# Travelling waves behind atypical currents on a ring

## 1. Premises

I consider particles that diffuse on a ring under a weak uniform drive. I want the probability that their current, averaged over a long time, takes a prescribed value $J$, and I want to know when a flat density profile stops being the most probable way to carry that current.

**P1. Scales and conservation.** The ring has $L$ sites. Position $x\in[0,1)$ is measured in units of the circumference, and the time $t$ is the microscopic time divided by $L^2$. The density $\rho(x,t)$, in particles per site, and the current $j(x,t)$ are periodic in $x$ and obey

$$\rho_t+j_x=0, \tag{1}$$

where the subscripts $t$ and $x$ denote partial derivatives. The mean density $\rho_0=\int_0^1\rho\,dx$ is therefore fixed.

**P2. Fluctuating hydrodynamics.** The current is

$$j=-D(\rho)\,\rho_x+\nu\,\sigma(\rho)+\sqrt{\sigma(\rho)/L}\;\xi ,$$

with diffusivity $D$, mobility $\sigma$, a constant field $\nu\ge0$, and Gaussian white noise $\xi$ of unit strength in space and time. This fixes my convention: the same $\sigma$ gives the drift $\nu\sigma$ and the noise strength $\sigma/L$. To leading exponential order in $L$, a history of duration $\tau$ that obeys (1) has the Gaussian weight

$$\exp\left[-L\int_0^\tau\! dt\int_0^1\! dx\;\frac{(j+D\rho_x-\nu\sigma)^2}{2\sigma}\right].$$

**P3. Admissible histories.** Histories are smooth. Their densities stay in an interval on which $D$ and $\sigma$ are smooth and positive and on which a function $f$ with $f''=2D/\sigma$ is bounded. Primes denote derivatives with respect to density. The initial and final profiles are left free.

**P4. Order of limits.** I take $L\to\infty$ first and $\tau\to\infty$ afterwards.

I write $\langle\cdot\rangle$ for the average over the ring and over the time interval, so that the observable is $J=\langle j\rangle$. By Laplace's principle, the sum of the weights of all histories with a given $J$ is governed at large $L$ by the smallest exponent. Hence $P(J)\asymp e^{-L\tau I(J)}$, with the rate function

$$I(J)=\lim_{\tau\to\infty}\;\inf\;\left\langle\frac{(j+D\rho_x-\nu\sigma)^2}{2\sigma}\right\rangle . \tag{2}$$

The infimum runs over histories that satisfy (1), have mean density $\rho_0$ and have $\langle j\rangle=J$. I call the average in (2) the cost of a history. By a dynamical phase transition I mean a value of $J$ at which $I$ is not analytic.

## 2. Reducing the cost

I expand the square:

$$\frac{(j+D\rho_x-\nu\sigma)^2}{2\sigma}=\frac{j^2+D^2\rho_x^2}{2\sigma}+\frac{\nu^2\sigma}{2}-\nu j-\nu D\rho_x+\frac{D}{\sigma}\,j\rho_x .$$

The term $-\nu j$ averages to $-\nu J$. The term $D(\rho)\rho_x$ is the $x$-derivative of a function of $\rho$, so it integrates to zero around the ring. For the last term I use the definition of $f$, integrate by parts and insert (1):

$$\int_0^1\frac{D}{\sigma}\,j\rho_x\,dx=\frac12\int_0^1 j\,\partial_x f'(\rho)\,dx=-\frac12\int_0^1 f'(\rho)\,j_x\,dx=\frac12\frac{d}{dt}\int_0^1 f(\rho)\,dx .$$

Its time average is the difference between the final and initial values of $\frac12\int f\,dx$, divided by $\tau$. Since $f$ is bounded by P3, this vanishes as $\tau\to\infty$. I may therefore replace the cost in (2) by

$$C=-\nu J+\left\langle\frac{j^2+D^2\rho_x^2}{2\sigma}+\frac{\nu^2\sigma}{2}\right\rangle . \tag{3}$$

The reflection $x\to-x$, $j\to-j$ preserves (1) and the bracket in (3), and it reverses $J$. It follows that

$$I(-J)-I(J)=2\nu J ,$$

so a transition at a current $J$ has a partner at $-J$.

The flat history $\rho=\rho_0$, $j=J$ meets all constraints. With $\sigma_0=\sigma(\rho_0)$ its cost is

$$I_{\rm flat}(J)=\frac{(J-\nu\sigma_0)^2}{2\sigma_0}. \tag{4}$$

Because $I$ is an infimum of non-negative costs, $0\le I\le I_{\rm flat}$. In particular $I$ vanishes at $J=\nu\sigma_0$, which I call the typical current.

## 3. Second variation about the flat history

I put $\rho=\rho_0+u$ and $j=J+w$. The constraints become

$$u_t+w_x=0,\qquad \int_0^1u\,dx=0\ \text{ at each time},\qquad \langle w\rangle=0 .$$

A subscript $0$ marks a coefficient evaluated at $\rho_0$. To second order in $u$,

$$\sigma=\sigma_0+\sigma_0'u+\tfrac12\sigma_0''u^2,\qquad \frac1\sigma=\frac1{\sigma_0}-\frac{\sigma_0'}{\sigma_0^2}\,u+\left(\frac{\sigma_0'^2}{\sigma_0^3}-\frac{\sigma_0''}{2\sigma_0^2}\right)u^2 .$$

The first-order terms of (3) are constant multiples of $u$ and $w$, and they average to zero. The flat history is thus a stationary point for every $J$, and its stability is decided at second order.

The second-order part of $j^2/(2\sigma)$ is

$$\frac{w^2}{2\sigma_0}-\frac{J\sigma_0'}{\sigma_0^2}\,uw+\frac{J^2\sigma_0'^2}{2\sigma_0^3}\,u^2-\frac{J^2\sigma_0''}{4\sigma_0^2}\,u^2 .$$

The first three terms form the square $(w-v_0u)^2/(2\sigma_0)$, where

$$v_0=\frac{J\sigma_0'}{\sigma_0}. \tag{5}$$

The gradient term is already of second order and contributes $D_0^2u_x^2/(2\sigma_0)$, so derivatives of $D$ do not enter. The field term contributes $\nu^2\sigma_0''u^2/4$. Adding the three pieces, I find the second-order change of the cost,

$$Q=\left\langle\frac{(w-v_0u)^2}{2\sigma_0}+\frac{D_0^2\,u_x^2}{2\sigma_0}-\frac{\sigma_0''\,(J^2-\nu^2\sigma_0^2)}{4\sigma_0^2}\,u^2\right\rangle . \tag{6}$$

The first two terms are non-negative, and the third can have either sign. I call the flat history stable if $Q>0$ for every non-zero perturbation, and unstable if some perturbation has $Q<0$.

## 4. Threshold and wave speed

I bound (6) from below and then show that the bound is attained. At each time $u$ has zero mean, so its Fourier series contains wavenumbers $2\pi n$ with $|n|\ge1$. Parseval's theorem gives Wirtinger's inequality,

$$\langle u_x^2\rangle\ge4\pi^2\langle u^2\rangle , \tag{7}$$

and equality requires that $u$ consist of the first harmonic. Dropping the first term of (6) and using (7), I obtain

$$Q\ge\frac{M}{4\sigma_0^2}\,\langle u^2\rangle,\qquad M=8\pi^2D_0^2\sigma_0-\sigma_0''\,(J^2-\nu^2\sigma_0^2). \tag{8}$$

If $M>0$, every perturbation with $u\neq0$ has $Q>0$. A perturbation with $u=0$ and $w\ne0$ has $Q=\langle w^2\rangle/(2\sigma_0)>0$. The flat history is then stable, whatever the time dependence of the perturbation.

Equality in (8) needs two things: $u$ must be a first harmonic, and $w=v_0u$. The second condition turns the continuity equation into

$$u_t+v_0u_x=0 ,$$

whose solutions are rigid translations at speed $v_0$. Up to a shift of the origin, the perturbations that attain the bound are therefore

$$u=A\cos\big[2\pi(x-v_0t)\big],\qquad w=v_0u . \tag{9}$$

They satisfy all three constraints, and since $\langle u^2\rangle=A^2/2$ they have $Q=MA^2/(8\sigma_0^2)$. For $M<0$ and small enough $A$, their cost lies below $I_{\rm flat}$ by an amount independent of $\tau$, so $I<I_{\rm flat}$.

**Result.** Under P1–P4 the flat profile is unstable when

$$\boxed{\;\sigma_0''\,\big(J^2-\nu^2\sigma_0^2\big)>8\pi^2D_0^2\,\sigma_0\;} \tag{10}$$

and stable when the inequality is reversed. The mode that goes unstable first is a wave with one period around the ring and speed $v_0=J\sigma_0'/\sigma_0$. The travelling form came out of the minimisation, since (8) holds for arbitrary histories. The condition $w=v_0u$ says that the ratio $j/\sigma(\rho)$ keeps its flat value $J/\sigma_0$ to first order.

At the typical current the left side of (10) is zero, so the flat profile is stable there. For $\sigma_0''=0$ it is stable at every current. Otherwise the threshold is

$$J_c^2=\nu^2\sigma_0^2+\frac{8\pi^2D_0^2\,\sigma_0}{\sigma_0''}. \tag{11}$$

For $\sigma_0''>0$ the unstable currents are those with $J^2>J_c^2$, and they exist even at zero field. For $\sigma_0''<0$ they are those with $J^2<J_c^2$, and they exist when $\nu^2>8\pi^2D_0^2/(\sigma_0|\sigma_0''|)$.

## 5. Colloids in a tilted ring potential

To evaluate (10) I need a model for $D$ and $\sigma$.

**P5. Hopping model.** The ring potential has $L$ identical wells at spacing $a$, and each well holds at most one colloid. A colloid hops to an empty neighbouring well at rate $\Gamma e^{\nu/L}$ forwards and $\Gamma e^{-\nu/L}$ backwards. A constant tangential force $F$ tilts the potential, and at temperature $T$ the two rates obey local detailed balance, their ratio being $e^{Fa/k_BT}$. I assume local equilibrium: the occupations of neighbouring wells are independent, with means given by the local density.

The ratio of the rates is also $e^{2\nu/L}$, so

$$\nu=\frac{FLa}{2k_BT}. \tag{12}$$

Thus $2\nu$ is the work per lap in units of $k_BT$. The tilt is weak in the sense that $\nu$ stays fixed as $L$ grows.

For well $i$ and laboratory time $t_{\rm lab}$, I set $x=i/L$ and $t=\Gamma t_{\rm lab}/L^2$. With $\rho_{i+1}=\rho_i+\rho_x/L+O(L^{-2})$, the mean net rate of hops across a bond is

$$\Gamma\left[e^{\nu/L}\rho_i(1-\rho_{i+1})-e^{-\nu/L}\rho_{i+1}(1-\rho_i)\right]=\frac{\Gamma}{L}\big[-\rho_x+2\nu\rho(1-\rho)\big]+O(L^{-2}).$$

In the scaled variables, (1) requires this rate to be $\Gamma/L$ times the mean of $j$. Comparison with P2 gives

$$D=1,\qquad \sigma=2\rho(1-\rho). \tag{13}$$

I check that the noise has the same $\sigma$. Hops in either direction cross a bond at total rate $2\Gamma\rho(1-\rho)$ to leading order. A cell of $L\,dx$ bonds, watched for a laboratory time $L^2dt/\Gamma$, therefore has a Poisson variance $2\rho(1-\rho)L^3\,dx\,dt$ in its net number of hops. That number equals $L^2\iint j\,dx\,dt$, so the noise in $\iint j\,dx\,dt$ has variance $\sigma\,dx\,dt/L$, as P2 demands. The function $f=\rho\ln\rho+(1-\rho)\ln(1-\rho)$ has $f''=2/\sigma$ and is bounded on $0<\rho<1$, as P3 demands.

This model is the weakly asymmetric simple exclusion process. I abbreviate

$$s=\sigma_0=2\rho_0(1-\rho_0),\qquad b=\sigma_0'=2(1-2\rho_0),$$

so that

$$\sigma(\rho_0+u)=s+bu-2u^2,\qquad b^2+8s=4 .$$

With $\sigma_0''=-4$, the instability condition (10) and the speed (5) become

$$J^2<J_c^2=\nu^2s^2-2\pi^2s,\qquad v_0=\frac{1-2\rho_0}{\rho_0(1-\rho_0)}\,J . \tag{14}$$

The unstable window exists for $\nu>\nu_c=\pi\sqrt{2/s}$. I assume this from now on and take $J_c>0$. At half filling $s=1/2$ and $b=0$, and the condition reads

$$J^2<\frac{\nu^2}{4}-\pi^2,\qquad \nu_c=2\pi,\qquad v_0=0 . \tag{15}$$

The mean velocity of the colloids is $J/\rho_0$, so the wave moves at $(1-2\rho_0)/(1-\rho_0)$ times that velocity. It travels with the current below half filling, stands still at half filling, and travels against the current above it.

## 6. The rate function is singular

The second variation concerns small perturbations. For the coefficients (13) I can also control perturbations of any size. I set $\lambda=J/s$ and use the identity

$$\frac{j^2}{2\sigma}=\frac{(j-\lambda\sigma)^2}{2\sigma}+\lambda j-\frac{\lambda^2\sigma}{2}.$$

I insert it in (3), with $\langle j\rangle=\lambda s$ and $\langle\sigma\rangle=s-2\langle u^2\rangle$. The terms outside the squares add up to

$$-\nu\lambda s+\lambda^2s+\tfrac12(\nu^2-\lambda^2)\big(s-2\langle u^2\rangle\big)=\tfrac12s(\lambda-\nu)^2+(\lambda^2-\nu^2)\langle u^2\rangle .$$

The first term on the right is $I_{\rm flat}$. The excess cost $\Delta C=C-I_{\rm flat}$ of any admissible history is therefore

$$\Delta C=\left\langle\frac{(j-\lambda\sigma)^2+u_x^2}{2\sigma}\right\rangle+(\lambda^2-\nu^2)\langle u^2\rangle . \tag{16}$$

No expansion has been made here. Since $\sigma\le1/2$ at every density, (7) gives $\langle u_x^2/(2\sigma)\rangle\ge4\pi^2\langle u^2\rangle$, and hence

$$\Delta C\ge(\lambda^2-\nu^2+4\pi^2)\langle u^2\rangle .$$

The flat history is thus a global minimiser for

$$|J|\ge J_*=s\sqrt{\nu^2-4\pi^2}. \tag{17}$$

The two thresholds satisfy $J_*^2-J_c^2=2\pi^2s(1-2s)\ge0$.

I now know that $I=I_{\rm flat}$ for $J\ge J_*$ and that $I<I_{\rm flat}$ for $|J|<J_c$. Suppose $I$ were analytic at every point of $[J_c,J_*]$. By the identity theorem it would equal the parabola (4) on a neighbourhood of that interval, including points just below $J_c$, which is a contradiction. So $I$ has a singular point in $[J_c,J_*]$. At half filling $J_*=J_c$, and the dynamical phase transition lies at the threshold (15) itself.

## 7. Amplitude of the wave

To see how the instability saturates, I minimise (16) within the family of travelling waves of small amplitude. For a profile $u(x-vt)$, equation (1) and $\langle j\rangle=J$ give $j=J+vu$. With $v_0=\lambda b$ and $\delta=v-v_0$,

$$j-\lambda\sigma=\delta\,u+2\lambda u^2 .$$

I write $\theta=2\pi(x-vt)$ and take $u$ to be $A\cos\theta$ plus higher harmonics of order $A^2$. I count $J_c^2-J^2$ as of order $A^2$ and keep the cost through order $A^4$. The solution will confirm this counting.

**The speed.** The part of (16) that depends on $\delta$ is

$$\delta^2\left\langle\frac{u^2}{2\sigma}\right\rangle+2\lambda\delta\left\langle\frac{u^3}{\sigma}\right\rangle .$$

The first average is of order $A^2$. The second is of order $A^4$, because $\cos^3\theta$ averages to zero. The best $\delta$ is then of order $A^2$ and changes the cost at order $A^6$. I can therefore set $v=v_0$, which leaves

$$\Delta C=(\lambda^2-\nu^2)\langle u^2\rangle+\left\langle\frac{u_x^2}{2\sigma}\right\rangle+2\lambda^2\left\langle\frac{u^4}{\sigma}\right\rangle . \tag{18}$$

In this expression I use

$$\lambda^2-\nu^2=-\frac{2\pi^2}{s}-\frac{J_c^2-J^2}{s^2},\qquad \frac1\sigma=\frac1s-\frac{b}{s^2}\,u+\frac{b^2+2s}{s^3}\,u^2+O(u^3).$$

**The harmonics.** At threshold, a harmonic $n\ge2$ has a positive quadratic cost, equal to $\pi^2(n^2-1)/s$ times its squared amplitude. It appears at order $A^2$ if the cubic term $-b\langle uu_x^2\rangle/(2s^2)$ couples it to two factors of the first harmonic. Those products consist of a constant and $\cos2\theta$, so I take

$$u=A\cos\theta+B\cos2\theta .$$

Through order $A^4$ the averages I need are

$$\langle u^2\rangle=\tfrac12(A^2+B^2),\qquad \langle u_x^2\rangle=2\pi^2(A^2+4B^2),$$

$$\langle uu_x^2\rangle=3\pi^2A^2B,\qquad \langle u^2u_x^2\rangle=\tfrac12\pi^2A^4,\qquad \langle u^4\rangle=\tfrac38A^4 .$$

Substituting them in (18), and replacing $J$ by $J_c$ in the terms that are already of fourth order, I get

$$\Delta C=-\frac{J_c^2-J^2}{2s^2}A^2+\frac{3\pi^2}{s}B^2-\frac{3\pi^2b}{2s^2}A^2B+\frac{\pi^2(b^2+2s)+3J_c^2}{4s^3}A^4+O(A^6).$$

The minimum over $B$ lies at

$$B=\frac{bA^2}{4s}, \tag{19}$$

where the two terms containing $B$ sum to $-3\pi^2b^2A^4/(16s^3)$. The total coefficient of $A^4$ becomes $[\pi^2(b^2+8s)+12J_c^2]/(16s^3)$. With $b^2+8s=4$ this gives

$$\Delta C=-\frac{J_c^2-J^2}{2s^2}A^2+\frac{\pi^2+3J_c^2}{4s^3}A^4+O(A^6). \tag{20}$$

**The amplitude.** The quartic coefficient is positive at every filling. Minimising over $A^2$ for $J^2<J_c^2$, I find, to leading order in $J_c^2-J^2$,

$$A^2=\frac{s\,(J_c^2-J^2)}{\pi^2+3J_c^2},\qquad \Delta C=-\frac{(J_c^2-J^2)^2}{4s\,(\pi^2+3J_c^2)} . \tag{21}$$

Equations (19) and (21) confirm the counting of orders. The wave grows continuously from the flat profile, with an amplitude proportional to the square root of the distance from threshold.

The cost of this branch, $I_{\rm wave}=I_{\rm flat}+\Delta C$, is an upper bound on $I$. It joins the parabola at $J_c$ with the same value and slope. The parabola has curvature $1/s$, whereas the branch has

$$\frac{d^2I_{\rm wave}}{dJ^2}\bigg|_{J\to J_c^-}=\frac1s-\frac{2J_c^2}{s(\pi^2+3J_c^2)}=\frac1s\,\frac{\pi^2+J_c^2}{\pi^2+3J_c^2}.$$

Within this family of waves the transition is therefore of second order.

## 8. Numerical illustration

I take a colloidal ring with field $\nu$ = 10 at $T$ = 300 K. As assumed parameters of the model I use $L$ = 100 wells, a spacing $a$ = 1000 nm and a hop rate $\Gamma$ = 1 s⁻¹, so the results below belong to this model. By (12) the force is 8.28 × 10⁻¹⁶ N, a tilt of 0.200 $k_BT$ per well.

I fill the ring to one half or to one quarter, and in each case I prescribe a current $J$ equal to 0.9 times $J_c$. All entries of the table are in scaled units.

| Quantity | $\rho_0=1/2$ | $\rho_0=1/4$ |
|---|---|---|
| Mobility $s$ | 1/2 | 3/8 |
| Threshold field $\nu_c$ | 6.28 | 7.26 |
| Typical current $\nu s$ | 5 | 3.75 |
| Bound $J_*$, from (17) | 3.89 | 2.92 |
| Threshold $J_c$, from (14) | 3.89 | 2.58 |
| Prescribed current $J$ | 3.50 | 2.32 |
| Wave speed $v_0$, from (14) | 0 | 6.19 |
| Amplitude $A$, from (21) | 0.161 | 0.126 |
| Second harmonic $B$, from (19) | 0 | 0.0106 |
| Flat cost $I_{\rm flat}$, from (4) | 2.25 | 2.72 |
| $\Delta C$ to leading order, from (21) | −0.0748 | −0.0358 |
| $\Delta C$ by quadrature | −0.0810 | −0.0379 |

For the last row I inserted the wave with the tabulated $A$, $B$ and $v_0$ into the unexpanded cost in (2), integrated around the ring and subtracted $I_{\rm flat}$. Both profiles stay between 0 and 1, and both results are negative. At these currents each wave is thus an admissible history that is more probable than the flat one.

At half filling the transition occurs when the current falls to 0.778 of its typical value, and the density modulation that appears stands still. At quarter filling the flat profile becomes unstable at 0.688 of the typical current, and the modulation travels.

The plot below shows the typical current, the bound $J_*$ from (17) and the threshold $J_c$ from (14) against the filling at $\nu$ = 10, with the two prescribed currents of the table as points. The flat profile is a global minimiser above $J_*$ and is unstable to a wave below $J_c$, which is drawn as zero outside the range of unstable fillings, $\rho_0$ = 0.111 to 0.889. Within this range $I$ has a singular point between $J_c$ and $J_*$, and the two curves touch at half filling.

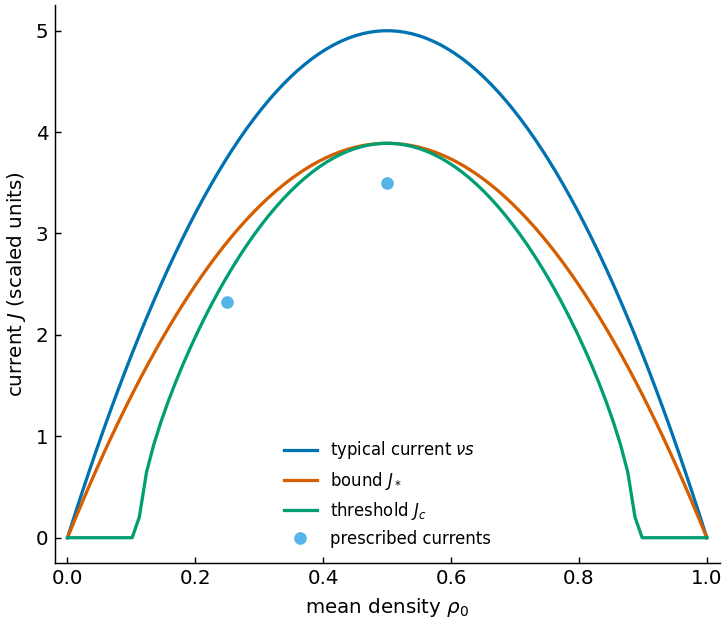

A scaled velocity converts to laboratory units through the factor $a\Gamma/L$. In the quarter-filled ring the colloids typically drift at 150 nm/s. At the prescribed current they drift at 92.9 nm/s, and the density wave moves in the same direction at 61.9 nm/s, two thirds of their speed. Since $L\tau=\Gamma t_{\rm lab}/L$, the probability of sustaining this current decays as $\exp(-\Gamma I\,t_{\rm lab}/L)$. The flat profile would give a decay rate of 0.0272 s⁻¹, and the travelling wave lowers that rate by at least 3.79 × 10⁻⁴ s⁻¹.